# Mixing energy needed for solid-state amorphisation

## Statement

Let crystalline elements A and B be in contact at temperature $T$ and fixed pressure. Let $g_A$ and $g_B$ be the molar Gibbs energies of the amorphous elements minus those of their crystals, at the same $T$. Let the amorphous alloy with atomic fraction $x$ of B be a regular solution with mixing enthalpy $-W\,x(1-x)$ per mole of atoms. The equiatomic amorphous alloy has a lower Gibbs energy than the unmixed crystals if and only if

$$
W > W^* , \qquad W^* = 2\,(g_A+g_B) - 4RT\ln 2 .
$$

Equivalently, the Gibbs energy of the equiatomic amorphous alloy, measured from the unmixed crystals, is

$$
G\!\left(\tfrac12\right) = \frac{g_A+g_B}{2} - \frac{W}{4} - RT\ln 2 ,
$$

and the criterion is $G(\tfrac12)<0$.

## Conventions

- All molar quantities refer to one mole of atoms, not to one mole of formula units AB.
- The zero of $G(x)$ is the unmixed pair of crystals: $(1-x)$ mol of crystalline A and $x$ mol of crystalline B. Hence $G(0)=g_A$ and $G(1)=g_B$.
- A positive $W$ means that heat is released on mixing. If $W^*$ is negative, every positive $W$ satisfies the criterion.
- $R = N_{\mathrm{Av}}k_B$, where $N_{\mathrm{Av}}$ is the Avogadro constant.
- Interface energy, elastic energy and compound phases are left out of the comparison.

In a multilayer with equal numbers of A and B layers, of thicknesses $d_A$, $d_B$ and molar volumes $V_A$, $V_B$, the overall composition is equiatomic when $d_A/V_A = d_B/V_B$, because these ratios are the amounts per unit area in one layer of each element.

## Values for a model metal/silicon multilayer

Take a model multilayer of the Zr/Si kind at 350 °C, that is, $T$ = 623.15 K. A is the metal and B is silicon. The model parameters are assumed: $g_A$ = 6 kJ/mol, $g_B$ = 10 kJ/mol and $W$ = 200 kJ/mol. The results below belong to this model and are not measured properties of Zr/Si.

| Quantity | Value in kJ/mol |
|---|---|
| Cost term $2(g_A+g_B)$ | 32 |
| Entropy term $4RT\ln 2$ | 14.4 |
| Threshold $W^*$ | 17.6 |
| Gibbs energy $G(\tfrac12)$ at the assumed $W$ | −45.6 |

The assumed $W$ exceeds $W^*$, so the model's equiatomic amorphous alloy lies below the unmixed crystals.

## First derivation: a thermodynamic path and a count of arrangements

The Gibbs energy is a state function. The change from unmixed crystals to amorphous alloy can therefore be evaluated along a path of two steps at constant $T$ and pressure.

**Step 1: amorphise the separate elements.** Turning $(1-x)$ mol of crystalline A and $x$ mol of crystalline B into amorphous elements changes the Gibbs energy by

$$
\Delta G_1 = (1-x)\,g_A + x\,g_B .
$$

**Step 2: mix the amorphous elements.** The enthalpy change is given by the regular-solution premise,

$$
\Delta H_2 = -W\,x(1-x) .
$$

For the entropy, let the alloy have $N$ atomic sites, of which $n=xN$ hold B atoms. All placements of the two species on these sites are taken as equally probable. Their number is

$$
\Omega = \frac{N!}{n!\,(N-n)!} .
$$

Each pure amorphous element has one placement of its species on its sites. The disorder of the sites themselves is already contained in $g_A$ and $g_B$, and its contribution is taken to be unchanged by mixing. The entropy of mixing is then $k_B\ln\Omega$. Stirling's formula, $\ln m! = m\ln m - m + O(\ln m)$ for large $m$, gives

$$
\ln\Omega = N\ln N - n\ln n - (N-n)\ln(N-n) + O(\ln N),
$$

since the linear terms cancel: $-N+n+(N-n)=0$. Substituting $n=xN$ and dividing by $N$,

$$
\lim_{N\to\infty}\frac{\ln\Omega}{N} = -x\ln x-(1-x)\ln(1-x) .
$$

Per mole of atoms the entropy of mixing is therefore

$$
\Delta S_2 = -R\left[x\ln x+(1-x)\ln(1-x)\right].
$$

**Sum.** Adding $\Delta G_1$ and $\Delta H_2-T\Delta S_2$ gives

$$
G(x) = (1-x)g_A + x g_B - W x(1-x) + RT\left[x\ln x+(1-x)\ln(1-x)\right].
$$

At $x=\tfrac12$ the product $x(1-x)$ is $\tfrac14$, and the square bracket is $\ln\tfrac12=-\ln 2$. Hence

$$
G\!\left(\tfrac12\right)=\frac{g_A+g_B}{2}-\frac W4-RT\ln2 .
$$

The condition $G(\tfrac12)<0$ reads $W/4 > (g_A+g_B)/2 - RT\ln 2$. Multiplication by 4 gives the stated criterion.

## Second derivation: exchange of atoms with a reservoir

This route uses neither a count of arrangements nor a formula for the entropy of mixing. It finds the chemical potential difference that holds an amorphous alloy at composition $x$, and integrates the reversible work of replacing A atoms by B atoms.

**Bond model.** Let each site of the amorphous phase have $z$ neighbours. Let $\varepsilon_{AA}$, $\varepsilon_{BB}$ and $\varepsilon_{AB}$ be the enthalpies of the three kinds of bond, and define

$$
\omega = \varepsilon_{AB}-\frac{\varepsilon_{AA}+\varepsilon_{BB}}2 .
$$

Let $f_A$ and $f_B$ be the parts of the Gibbs energy of an atom that do not depend on its neighbours, measured from the crystal of the same element. Each bond is shared by two atoms, so the pure amorphous elements satisfy

$$
\frac{g_A}{N_{\mathrm{Av}}}=f_A+\frac{z\varepsilon_{AA}}2,\qquad
\frac{g_B}{N_{\mathrm{Av}}}=f_B+\frac{z\varepsilon_{BB}}2 .
$$

**Link between $\omega$ and $W$.** In the mean field, a bond joins two A atoms with probability $(1-x)^2$, two B atoms with probability $x^2$, and unlike atoms with probability $2x(1-x)$. There are $z/2$ bonds per atom. Subtracting the bond enthalpy of the separate amorphous elements leaves

$$
\frac z2\left[(1-x)^2\varepsilon_{AA}+x^2\varepsilon_{BB}+2x(1-x)\varepsilon_{AB}\right]
-\frac z2\left[(1-x)\varepsilon_{AA}+x\varepsilon_{BB}\right]
= z\omega\,x(1-x)
$$

per atom. Comparison with $-W x(1-x)$ per mole gives $W=-N_{\mathrm{Av}}z\omega$.

**Replacing one atom.** Replace an A atom by a B atom on one site. Of its $z$ neighbours, on average $z(1-x)$ are A and $zx$ are B. The bond enthalpy changes by

$$
z\left[(1-x)(\varepsilon_{AB}-\varepsilon_{AA})+x(\varepsilon_{BB}-\varepsilon_{AB})\right]
=\frac z2(\varepsilon_{BB}-\varepsilon_{AA})+z\omega(1-2x).
$$

Adding $f_B-f_A$ and using the expressions for the pure elements gives the Gibbs energy of replacement at a given site:

$$
\Delta(x)=\frac{1}{N_{\mathrm{Av}}}\left[g_B-g_A-W(1-2x)\right].
$$

**Equilibrium with the reservoir.** A reservoir supplies B atoms and accepts A atoms. Let $\theta$ be the molar chemical potential of B minus that of A, each measured from its own crystal. The site holds either A or B, and the ratio of the two probabilities is the Boltzmann factor

$$
\frac{x}{1-x}=\exp\!\left[-\frac{N_{\mathrm{Av}}\Delta(x)-\theta}{RT}\right].
$$

The left-hand side expresses self-consistency: the probability of finding B on the chosen site equals the mean fraction of B on its neighbours. Solving for $\theta$,

$$
\theta(x)=g_B-g_A-W(1-2x)+RT\ln\frac{x}{1-x}.
$$

Its slope is

$$
\frac{d\theta}{dx}=2W+\frac{RT}{x(1-x)} ,
$$

which is positive for $W\ge0$. Each reservoir setting $\theta$ then fixes one composition, and a slow increase of $\theta$ carries the homogeneous alloy reversibly from A towards B.

**Integration.** At constant $T$, pressure and total number of atoms, replacing $dx$ mol of A by B changes the Gibbs energy by $dG=\theta\,dx$. The path starts at pure amorphous A, where $G(0)=g_A$. Thus

$$
G\!\left(\tfrac12\right)=g_A+\int_0^{1/2}\theta(x)\,dx .
$$

The three parts of the integral are

$$
\int_0^{1/2}(g_B-g_A)\,dx=\frac{g_B-g_A}{2},
\qquad
-W\int_0^{1/2}(1-2x)\,dx=-\frac W4,
$$

$$
RT\int_0^{1/2}\ln\frac{x}{1-x}\,dx
=RT\Big[x\ln x+(1-x)\ln(1-x)\Big]_0^{1/2}=-RT\ln2 .
$$

The lower limit contributes zero because $x\ln x\to0$ as $x\to0$; the logarithmic divergence of $\theta$ is integrable. The sum is

$$
G\!\left(\tfrac12\right)=\frac{g_A+g_B}{2}-\frac W4-RT\ln2 ,
$$

and $G(\tfrac12)<0$ again gives $W>2(g_A+g_B)-4RT\ln2$.

**Closure of the path.** Continued to $x=1$, the integrals of $1-2x$ and of $\ln[x/(1-x)]$ both vanish. This leaves $G(1)=g_A+(g_B-g_A)=g_B$, the Gibbs energy of pure amorphous B.

## What each route assumes

Both routes assume constant temperature and pressure, a homogeneous amorphous alloy, and the conventions stated above. They differ in the following premises.

| Point | First route | Second route |
|---|---|---|
| Mixing enthalpy | Given as $-Wx(1-x)$; no bond model | Derived from pair bonds and a fixed $z$ |
| Disorder of the species | All placements equally probable | Each site sees the mean composition of its neighbours |
| Limit or approximation | Stirling's formula, $N\to\infty$ | Neighbour occupations replaced by their means |
| Entropy of mixing | Counted | Not introduced; its effect enters through the Boltzmann factor |
| Path | Amorphise the elements, then mix | Replace atoms reversibly, starting from amorphous A |
| Sign of $W$ | Free | $W\ge0$, which secures a rising $\theta(x)$ |

The first route needs no bond model. The second gives the threshold a meaning per bond: since $W=-N_{\mathrm{Av}}z\omega$, the criterion is

$$
-\omega>\frac{W^*}{N_{\mathrm{Av}}z}.
$$

With an assumed $z$ = 8, an unlike bond in the model must be stronger than the mean of the two like bonds by more than 22.8 meV.

## Consequences

**Other compositions.** Setting $G(x)=0$ in the general expression and solving for $W$ gives the threshold at any $0<x<1$:

$$
W^*(x)=\frac{g_A+RT\ln(1-x)}{x}+\frac{g_B+RT\ln x}{1-x},
\qquad
G(x)=x(1-x)\left[W^*(x)-W\right].
$$

For the model multilayer the values are:

| Fraction $x$ of silicon | $W^*(x)$ in kJ/mol | $G(x)$ in kJ/mol |
|---|---|---|
| 1/4 | 21.8 | −33.4 |
| 1/2 | 17.6 | −45.6 |
| 3/4 | 32.5 | −31.4 |

Of these three compositions, the equiatomic one has the lowest threshold.

Setting $G(x)=0$ gives the threshold curve $W^*(x)$, plotted here for the model multilayer at 350 °C with $g_A$ = 6 kJ/mol and $g_B$ = 10 kJ/mol, together with the threshold that would hold without the entropy of mixing. An amorphous alloy lies below the unmixed crystals wherever $W$ is above the solid-state threshold $W^*(x)$, and the entropy of mixing lowers this threshold at every composition shown. The minimum of $W^*(x)$ is shallow and lies slightly on the metal-rich side of $x=\tfrac12$, while the threshold rises steeply towards silicon-rich alloys.

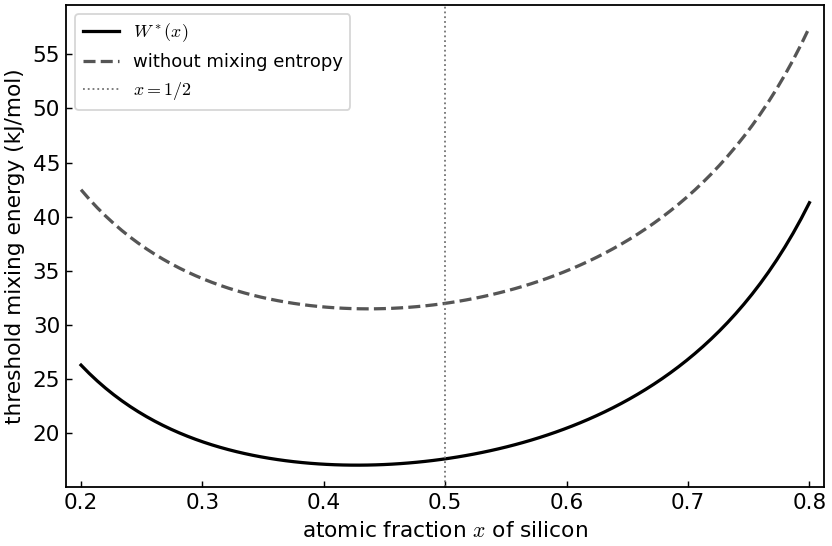

**Additional energy terms.** Suppose that elastic or interface terms add $\delta$ per mole of atoms to the Gibbs energy of the equiatomic amorphous alloy relative to the crystals. Then $G(\tfrac12)$ rises by $\delta$, and the threshold rises by $4\delta$. A change in $g_A$ or $g_B$ alone moves the threshold by twice that change.

**Temperature.** Let $s_A=-dg_A/dT$ and $s_B=-dg_B/dT$ be the excess entropies of the amorphous elements at constant pressure. Then

$$
\frac{dW^*}{dT}=-2(s_A+s_B)-4R\ln2 .
$$

If $s_A$ and $s_B$ are not negative, the threshold falls with rising temperature by at least $4R\ln2$ = 23.1 J/(mol K).

**Competition with a silicide.** Let an equiatomic crystalline silicide have Gibbs energy $g_C$ per mole of atoms, measured from the unmixed crystals. If $g_C<G(\tfrac12)<0$, the change from crystals to amorphous alloy lowers the Gibbs energy, and the change from amorphous alloy to silicide lowers it further. The criterion $W>W^*$ thus establishes a driving force for amorphisation, but does not select the amorphous phase over the silicide.